# Valley splitting in a thin (001) silicon film

**Conventions.** The film normal is $z$, the walls stand at $z=0$ and $z=L$, and the in-plane wave vector is zero. The two valleys on the film normal lie at $+k_0$ and $-k_0$. They share the mass $m$ along $z$ and the envelope $F(z)$. Their basis states are $|\pm\rangle = F(z)\,e^{\pm ik_0z}$, with $F$ normalised and slow on the scale $1/k_0$, so that their overlap is dropped. The splitting $\Delta$ is the positive difference of the two lowest energies.

## Problem 1: envelope slope at the walls

Find the ground envelope between hard walls and its squared slope at each wall.

**Solution.** The envelope obeys $-\frac{\hbar^2}{2m}F''=EF$ with $F(0)=F(L)=0$. The normalised ground solution is

$$F=\sqrt{\tfrac{2}{L}}\,\sin\frac{\pi z}{L},\qquad E_1=\frac{\hbar^2\pi^2}{2mL^2}.$$

Its slope is $F'=\sqrt{2/L}\,(\pi/L)\cos(\pi z/L)$. The cosine is $+1$ at one wall and $-1$ at the other, so

$$F'(0)^2=F'(L)^2=\frac{2\pi^2}{L^3}.$$

One factor $1/L$ comes from normalisation, two from the squared derivative.

## Problem 2: coupling by two walls

Each wall couples the valleys with strength $v>0$ (energy times volume) times the squared envelope slope. The wall phases are $\phi_0$ and $\phi_L$, each defined with the carriers $e^{\pm ik_0z}$ counted from its own wall. Find $M=\langle +|W|-\rangle$ for the total wall coupling $W$.

**Solution.** The product of carriers in the matrix element is $(e^{ik_0z})^*e^{-ik_0z}=e^{-2ik_0z}$. Referring the wall at $L$ to the common origin $z=0$ therefore adds the factor $e^{-2ik_0L}$:

$$M=\frac{2\pi^2v}{L^3}\left[e^{i\phi_0}+e^{i(\phi_L-2k_0L)}\right].$$

Use $e^{iA}+e^{iB}=2e^{i(A+B)/2}\cos\frac{A-B}{2}$ and define $\phi=\phi_0-\phi_L$. Then

$$|M|=\frac{4\pi^2v}{L^3}\left|\cos\left(k_0L+\frac{\phi}{2}\right)\right|.$$

The walls act as two interfering scatterers with path phase $2k_0L$.

## Problem 3: the splitting and its zeros

Restrict the Hamiltonian to the two ground states, with equal diagonal energies $\bar E$. Find $\Delta$ and the thicknesses at which it vanishes.

**Solution.** The matrix and its eigenvalues are

$$H=\begin{pmatrix}\bar E&M\\M^*&\bar E\end{pmatrix},\qquad E_\pm=\bar E\pm|M|.$$

Hence $\Delta=2|M|$, or

$$\boxed{\Delta=\frac{8\pi^2v}{L^3}\left|\cos\left(k_0L+\frac{\phi}{2}\right)\right|}$$

It vanishes where $k_0L+\phi/2=(j+\tfrac12)\pi$ with integer $j$. For fixed $\phi$, neighbouring zeros are $\pi/k_0$ apart in thickness.

## Problem 4: a layer chain with two valleys

To obtain $v$ and $\phi$ from a lattice, take $N$ layers at spacing $b$. The hopping is $-4t\cos\theta$ between nearest layers and $t$ between second neighbours, with $t>0$ and $0<\theta<\pi$. Find the valley positions, the mass and the conditions for the levels of the open chain.

**Solution.** *Bulk.* With $\kappa=kb$, the infinite chain has

$$E=-8t\cos\theta\cos\kappa+2t\cos2\kappa=4t(\cos\kappa-\cos\theta)^2-4t\cos^2\theta-2t.$$

The minima lie at $\kappa=\pm\theta$, so $\theta=k_0b$. The curvature there is $d^2E/d\kappa^2=8t\sin^2\theta=\hbar^2/(mb^2)$, which gives

$$t=\frac{\hbar^2}{8mb^2\sin^2\theta}.$$

*Ends.* Cutting the chain sets the amplitude to zero on the two missing layers next to each end. Place each wall midway between these two layers. The wall distance is then $L=nb$ with $n=N+2$.

*Levels.* A state on finitely many layers has a Fourier transform with finitely many zeros, so its energy lies above the bulk minimum. Near the bottom, each energy belongs to two angles $\kappa_1=p+q$ and $\kappa_2=p-q$ with $\cos\kappa_1+\cos\kappa_2=2\cos\theta$, that is

$$\cos p\cos q=\cos\theta.$$

Count the layer coordinate $x$ from the film centre. Even states are $A\cos\kappa_1x+B\cos\kappa_2x$, and odd states have sines instead. Both must vanish at $x=(n-1)/2$ and $x=(n+1)/2$. Setting the two-by-two determinant to zero gives

$$\sin(nq)\sin p=-\sigma\sin(np)\sin q,$$

with $\sigma=+1$ for even and $\sigma=-1$ for odd states.

## Problem 5: wall strength from the chain

Expand the lowest pair for large $n$ at fixed $\theta$, and read off $v$ and $\phi$.

**Solution.** The level condition bounds $|\sin(nq)/\sin q|$ by $1/\sin p$. As $n$ grows, the lowest positive $q$ of each parity must therefore approach $\pi/n$. From $\cos p\cos q=\cos\theta$ follows $p=\theta+O(n^{-2})$, so $np=n\theta+O(n^{-1})$. Write $nq=\pi+\xi$, where $\sin(nq)=-\sin\xi$. To leading order

$$\xi=\sigma\frac{\pi\sin(n\theta)}{n\sin\theta},\qquad q_\sigma=\frac{\pi}{n}\left[1+\sigma\frac{\sin(n\theta)}{n\sin\theta}\right].$$

The energy above the bulk minimum is $4t\sin^2p\,\sin^2q$, because $\cos\kappa_1-\cos\theta=-\sin p\sin q$. Its leading part is $4t\sin^2\theta\,q^2=\hbar^2q^2/(2mb^2)$. The difference of the two squares is

$$|q_+^2-q_-^2|=\frac{4\pi^2|\sin(n\theta)|}{n^3\sin\theta}.$$

With $n=L/b$ and $\theta=k_0b$ the splitting becomes

$$\Delta=\frac{2\pi^2\hbar^2b}{mL^3\sin(k_0b)}\,|\sin(k_0L)|.$$

This is the boxed law with

$$v=\frac{\hbar^2b}{4m\sin(k_0b)},\qquad \phi=\pi,$$

where $\phi$ is fixed up to multiples of $2\pi$. The inverse cube and the oscillation thus follow from the cut lattice to leading order in $1/n$.

## Problem 6: a 3 nm hydrogen-terminated film

Model a hydrogen-terminated silicon film with $L=$ 3 nm by the open chain. The hydrogen-terminated faces enter as its two hard ends. Assumed parameters are $N=$ 20 layers, $k_0=$ 9.8 nm$^{-1}$ and $m=$ 0.9 $m_e$, with $m_e$ the free-electron mass. Find the splitting, and its change when one layer is removed or added at fixed $b$, $k_0$ and $m$.

**Solution.** The spacing is $b=L/(N+2)=$ 0.136 nm, and $k_0b=$ 1.34 rad. The wall strength follows as

$$v=\frac{\hbar^2b}{4m\sin(k_0b)},$$

which is 2.97 meV nm³. The prefactor $8\pi^2v/L^3$ is 8.68 meV. With $k_0L=$ 29.4 rad and $\phi=\pi$, the oscillating factor is 0.903. Therefore

**$\Delta=$ 7.83 meV.**

The distance from the ground envelope level to the next one is $3E_1=$ 139 meV, which is larger than $\Delta$.

As a check, the chain Hamiltonian is diagonalised with the same parameters. The last column gives the difference of its two lowest eigenvalues.

| Layers | $L$ (nm) | $\Delta$, boxed law (meV) | $\Delta$, diagonalised chain (meV) |
|---|---|---|---|
| 19 | 2.86 | 2.09 | 2.58 |
| 20 | 3 | 7.83 | 7.52 |
| 21 | 3.14 | 4.77 | 5.00 |

For the 3 nm film the two results agree within a tenth. The boxed law keeps the leading order in $1/n$, while the diagonalisation contains all orders.

Removing one layer raises the prefactor by the factor 1.15, yet the splitting falls. The phase $k_0L$ has moved by $k_0b$, towards a zero of the oscillating factor. Adding one layer also lowers the splitting. Neighbouring zeros are $\pi/k_0=$ 0.321 nm apart. For both steps from the 20-layer film, the oscillating factor changes by a larger ratio than the prefactor.

How does the valley splitting open and close as the film thickness changes? The plot shows the two lowest levels to leading order in $1/n$, measured from their mean, at fixed $b=$ 0.136 nm, $k_0=$ 9.8 nm$^{-1}$ and $m=$ 0.9 $m_e$; the points are the diagonalised pairs of the table, each about its own mean. The vertical distance between the curves is $\Delta$, which vanishes where the even and odd levels cross, at 2.89 nm and 3.21 nm, and the 3 nm film lies between these crossings.

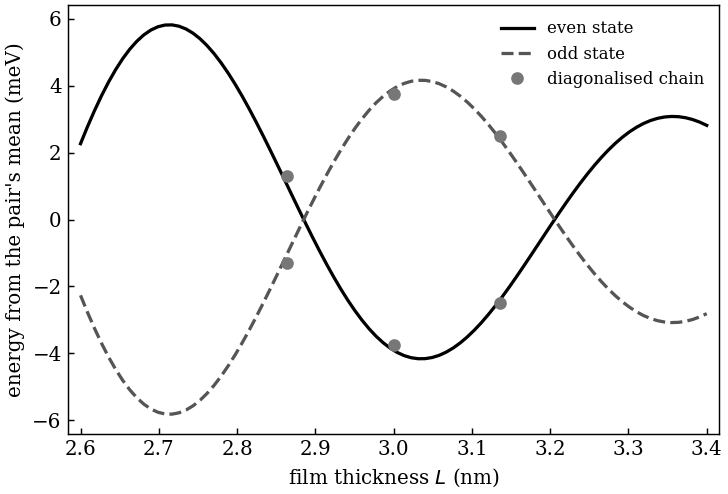

